\section*{Two-tap equalisation of a single-pole link under a peak limit}

A pad whose capacitance is charged through a resistance carries part of each bit into the bits that follow. A transmitter with two taps can remove this carry-over at the sampling instants. When its peak output is fixed, the eye height that remains, relative to the pad level under constant peak drive, follows from one number, the decay factor of the pad over one bit. The derivation below finds the taps and the eye height, shows that no other waveform with the same peak gives a taller eye, and works out the cost of errors in tap weight and sampling time.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The driver is a voltage source $v_S(t)$ in series with a resistance $R_S$. It feeds a pad node with capacitance $C$ to ground and a termination $R_L$ to a constant reference potential. All elements are linear and constant, and $v_S$ and the pad voltage $v$ are measured from the reference potential.
\item The source is peak-limited: $|v_S(t)|\le V_p$.
\item The data are bits $d_k=\pm1$. Every sequence of bits is allowed, and transmission began in the distant past.
\item Bit $k$ occupies the interval $kT\le t<(k+1)T$. The receiver samples at the end of the bit, $t=(k+1)T$, and decides $d_k$ by comparing the sample with zero.
\item The full eye height is the lowest sample that belongs to a bit $+1$ minus the highest sample that belongs to a bit $-1$, taken over all sequences (as infimum and supremum).
\end{enumerate}

\subsection*{From the pad to a single-pole equation}

The current into the capacitance is the current from the driver less the current into the termination:
\begin{equation}
C\frac{dv}{dt}=\frac{v_S-v}{R_S}-\frac{v}{R_L}.
\label{eq:kcl}
\end{equation}
Multiplication by the parallel resistance $R_SR_L/(R_S+R_L)$ gives
\begin{equation}
\tau\frac{dv}{dt}+v=G\,v_S,\qquad
\tau=\frac{R_SR_L}{R_S+R_L}\,C,\qquad
G=\frac{R_L}{R_S+R_L}.
\label{eq:tau}
\end{equation}
Now scale the source by its peak and the pad voltage by the level it would reach under a constant peak drive:
\begin{equation}
x=\frac{v_S}{V_p},\qquad y=\frac{v}{GV_p}.
\end{equation}
The link equation and the peak limit become
\begin{equation}
\tau\frac{dy}{dt}+y=x,\qquad |x(t)|\le1.
\label{eq:ode}
\end{equation}
This is the meaning of unit transmit peak in what follows. An eye height $H$ in units of $y$ corresponds to a voltage $GV_pH$ at the pad.

\subsection*{From continuous time to samples}

Multiply \eqref{eq:ode} by $e^{t/\tau}/\tau$. The left side is then the derivative of $y\,e^{t/\tau}$, and integration from $kT$ to $kT+s$, with $0\le s\le T$, gives
\begin{equation}
y(kT+s)=y(kT)\,e^{-s/\tau}+\frac1\tau\int_0^s e^{-(s-u)/\tau}\,x(kT+u)\,du .
\label{eq:general}
\end{equation}
If the transmitter holds one level $x_k$ during bit $k$, the integral is elementary:
\begin{equation}
y(kT+s)=y(kT)\,e^{-s/\tau}+x_k\left(1-e^{-s/\tau}\right).
\label{eq:within}
\end{equation}
Write $y_k=y((k+1)T)$ for the sample at the end of bit $k$, so that $y(kT)=y_{k-1}$, and define
\begin{equation}
a=e^{-T/\tau},\qquad 0<a<1 .
\end{equation}
Setting $s=T$ in \eqref{eq:within} yields the recursion
\begin{equation}
y_k=a\,y_{k-1}+(1-a)\,x_k .
\label{eq:rec}
\end{equation}
Apply it $N$ times:
\begin{equation}
y_k=a^N y_{k-N}+(1-a)\sum_{n=0}^{N-1}a^n x_{k-n}.
\end{equation}
The samples are bounded because the drive is bounded and began in the distant past. Since $a<1$, the first term vanishes as $N\to\infty$, which leaves
\begin{equation}
y_k=(1-a)\sum_{n=0}^{\infty}a^n x_{k-n}.
\label{eq:conv}
\end{equation}
A level sent $n$ bits ago therefore enters the present sample with weight $(1-a)a^n$.

\subsection*{The eye without equalisation}

Let the transmitter send the bits at full peak, $x_k=d_k$. The present bit contributes $(1-a)d_k$. The earlier bits contribute intersymbol interference whose largest magnitude is
\begin{equation}
(1-a)\sum_{n=1}^{\infty}a^n=a ,
\end{equation}
reached when all earlier bits have the same sign. For $d_k=+1$ the lowest sample is $(1-a)-a=1-2a$. For $d_k=-1$ the highest sample is the negative of this. The full eye height is
\begin{equation}
H_0=2(1-2a).
\label{eq:H0}
\end{equation}
It is positive if $a<1/2$, that is, if $T>\tau\ln2$. When $H_0$ is negative, the two sets of samples overlap and the eye is closed.

\subsection*{The two taps}

Let the transmitter form each level from the present and the previous bit:
\begin{equation}
x_k=c_0d_k+c_1d_{k-1}.
\label{eq:fir}
\end{equation}
Insert this into \eqref{eq:conv} and collect the coefficient of each bit. The bit $d_k$ appears once, through $x_k$. A bit $d_{k-n}$ with $n\ge1$ appears twice: through $x_{k-n}$ with weight $a^nc_0$, and through $x_{k-n+1}$ with weight $a^{n-1}c_1$. Hence
\begin{equation}
y_k=(1-a)c_0\,d_k+(1-a)(a\,c_0+c_1)\sum_{n=1}^{\infty}a^{n-1}d_{k-n}.
\label{eq:combined}
\end{equation}
All interference terms share the factor $a c_0+c_1$. One condition therefore removes every one of them:
\begin{equation}
c_1=-a\,c_0 .
\label{eq:zf}
\end{equation}
The infinite tail yields to a single extra tap because each of its terms is $a$ times the one before.

The peak limit fixes the remaining scale. The two bits in \eqref{eq:fir} can take any combination of signs, so the largest level is
\begin{equation}
\max|x_k|=|c_0|+|c_1|=(1+a)\,c_0\qquad(c_0>0).
\end{equation}
Setting it equal to one gives
\begin{equation}
c_0=\frac1{1+a},\qquad c_1=-\frac a{1+a}.
\label{eq:taps}
\end{equation}
With these taps \eqref{eq:combined} reduces to
\begin{equation}
y_k=m\,d_k,\qquad m=\frac{1-a}{1+a},
\end{equation}
and the full eye height is
\begin{equation}
H=2m=\frac{2(1-a)}{1+a}=2\tanh\frac{T}{2\tau}.
\label{eq:H}
\end{equation}
The last form follows when numerator and denominator are multiplied by $e^{T/(2\tau)}$. The eye is open for every positive $T/\tau$. Its gain over the unequalised eye is
\begin{equation}
H-H_0=\frac{2(1-a)-2(1-2a)(1+a)}{1+a}=\frac{4a^2}{1+a}>0 .
\label{eq:gain}
\end{equation}

The levels sent have a simple reading. After a change of bit the level is $\pm(c_0-c_1)=\pm1$, the full peak. For a repeated bit it is $\pm(c_0+c_1)=\pm m$. A transition thus receives the full drive, and a repeated bit receives the level that the pad has already reached. By \eqref{eq:within} the pad then stays constant at $\pm m$.

\subsection*{No waveform with the same peak does better}

Drop the assumption of taps, and even that of held levels. Let $x(t)$ be any waveform with $|x(t)|\le1$, chosen in any way from the data. Because the kernel in \eqref{eq:general} is positive and integrates to $1-a$ over one bit,
\begin{equation}
a\,y_{k-1}-(1-a)\;\le\;y_k\;\le\;a\,y_{k-1}+(1-a).
\label{eq:reach}
\end{equation}
Let $M_+$ be the lowest sample for a bit $+1$ and $M_-$ the highest sample for a bit $-1$. The eye height is $M_+-M_-$.

Consider a bit $+1$ that follows a bit $-1$. Then $y_{k-1}\le M_-$ and $y_k\ge M_+$, so the right side of \eqref{eq:reach} requires
\begin{equation}
M_+\le a\,M_-+(1-a).
\end{equation}
For a bit $-1$ that follows a bit $+1$, the left side requires
\begin{equation}
M_-\ge a\,M_+-(1-a).
\end{equation}
Subtract the second inequality from the first:
\begin{equation}
M_+-M_-\le -a\,(M_+-M_-)+2(1-a)
\quad\Longrightarrow\quad
M_+-M_-\le\frac{2(1-a)}{1+a}.
\label{eq:bound}
\end{equation}
The taps \eqref{eq:taps} reach this bound. Under the stated premises, further taps or a nonlinear choice of levels cannot raise the eye height.

The plot below shows the full eye heights $H$ and $H_0$ against $T/\tau$, both at unit transmit peak; the curve for two taps is also the upper bound \eqref{eq:bound}. The unequalised eye closes at $T/\tau=\ln2\approx$ 0.693, while the equalised eye narrows for shorter bits but stays open at every positive $T/\tau$. For long bits the two curves merge, and the second tap gains little.

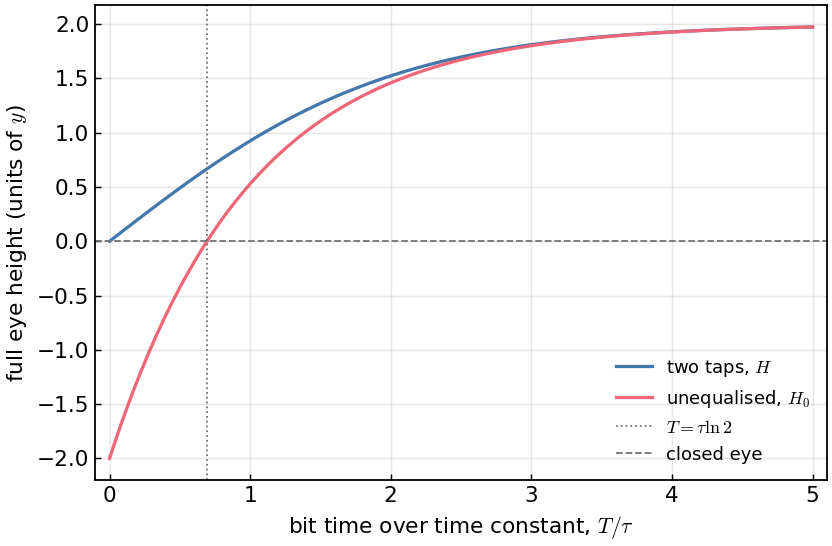

\subsection*{Cost of a tap error}

Keep the peak at one and let the second tap have an arbitrary magnitude $b$ between 0 and 1:
\begin{equation}
c_0=1-b,\qquad c_1=-b .
\end{equation}
In \eqref{eq:combined} the weights $(1-a)a^{n-1}$ sum to one, so the worst interference is $|ac_0+c_1|=|a-(1+a)b|$. The eye height is
\begin{equation}
H(b)=2\left[(1-a)(1-b)-\left|a-(1+a)b\right|\right].
\end{equation}
Resolving the absolute value on either side of $b^*=a/(1+a)$ gives
\begin{equation}
H(b)=
\begin{cases}
2(1-2a+2ab), & b\le b^*,\\
2(1-2b), & b\ge b^*.
\end{cases}
\label{eq:tapcases}
\end{equation}
The maximum is a corner at $b^*$, the magnitude of $c_1$ in \eqref{eq:taps}. If $b$ is too small by $\Delta b$, the eye loses $4a\,\Delta b$. If it is too large by $\Delta b$, the eye loses $4\,\Delta b$. Excess equalisation costs more than an equal deficit, by the factor $1/a$.

\subsection*{Timing of the equalised eye}

With the taps \eqref{eq:taps}, every rising transition starts from $-m$ and is driven by $x=1$. From \eqref{eq:within},
\begin{equation}
y(s)=1-(1+m)e^{-s/\tau},\qquad 1+m=\frac2{1+a}.
\label{eq:rise}
\end{equation}
It crosses zero at
\begin{equation}
s_\times=\tau\ln\frac2{1+a}
\label{eq:cross}
\end{equation}
after the start of the bit. Falling transitions are the mirror image and cross at the same time, so the crossings carry no data-dependent jitter.

Without equalisation, and with $a<1/2$, a rising transition starts from a value $y_0$ between $-1$ and $-(1-2a)$, depending on the earlier bits. It crosses zero at $\tau\ln(1-y_0)$. The crossing times spread over
\begin{equation}
\Delta s_0=\tau\ln2-\tau\ln(2-2a)=\tau\ln\frac1{1-a}.
\label{eq:jitter}
\end{equation}

Now let the receiver sample the equalised signal early by $\delta$, with $0\le\delta<T$. A repeated bit still gives $\pm m$, while a transition has not yet reached this level. Transitions therefore set the eye height. Putting $s=T-\delta$ in \eqref{eq:rise} and doubling gives
\begin{equation}
H(\delta)=2-\frac{4a}{1+a}\,e^{\delta/\tau}.
\label{eq:early}
\end{equation}
At $\delta=0$ this is \eqref{eq:H}. The cancellation of interference thus belongs to the end of the bit; at an earlier instant the samples of repeated and changed bits differ.

\subsection*{Numerical illustration: a model pad at 20 Gb/s}

Take a model pad with an assumed total capacitance of 1.8 pF, including its ESD devices, an assumed driver resistance of 50 $\Omega$ and an assumed termination of 50 $\Omega$. The assumed open-circuit peak of the driver is 0.4 V. The results are those of this model.

With one bit per symbol, the bit time is $T=$ 50 ps. Equation \eqref{eq:tau} gives $\tau=$ 45 ps and $G=$ 0.500, hence $a=$ 0.329. The taps from \eqref{eq:taps} are
\begin{center}
$c_0=$ 0.752, \qquad $c_1=-$0.248.
\end{center}
The driver sends its full peak after a change of bit and the fraction $m=$ 0.505 of it for a repeated bit. Multiplying the eye heights \eqref{eq:H0} and \eqref{eq:H} by $GV_p$, and using \eqref{eq:jitter} for the crossings, gives:
\begin{center}
\begin{tabular}{lcc}
\hline
 & unequalised & two taps \\
\hline
Full eye height at the pad (mV) & 137 & 202 \\
Spread of zero crossings (ps) & 18.0 & 0 \\
\hline
\end{tabular}
\end{center}
The equalised transitions cross zero 18.4 ps after the start of the bit.

Suppose that the magnitude of the second tap is off by 0.02, with the peak kept at its limit. By \eqref{eq:tapcases} the eye loses 5.27 mV if the tap is too small and 16 mV if it is too large. With correct taps but a sampling instant 5 ps early, \eqref{eq:early} leaves an eye height of 179 mV.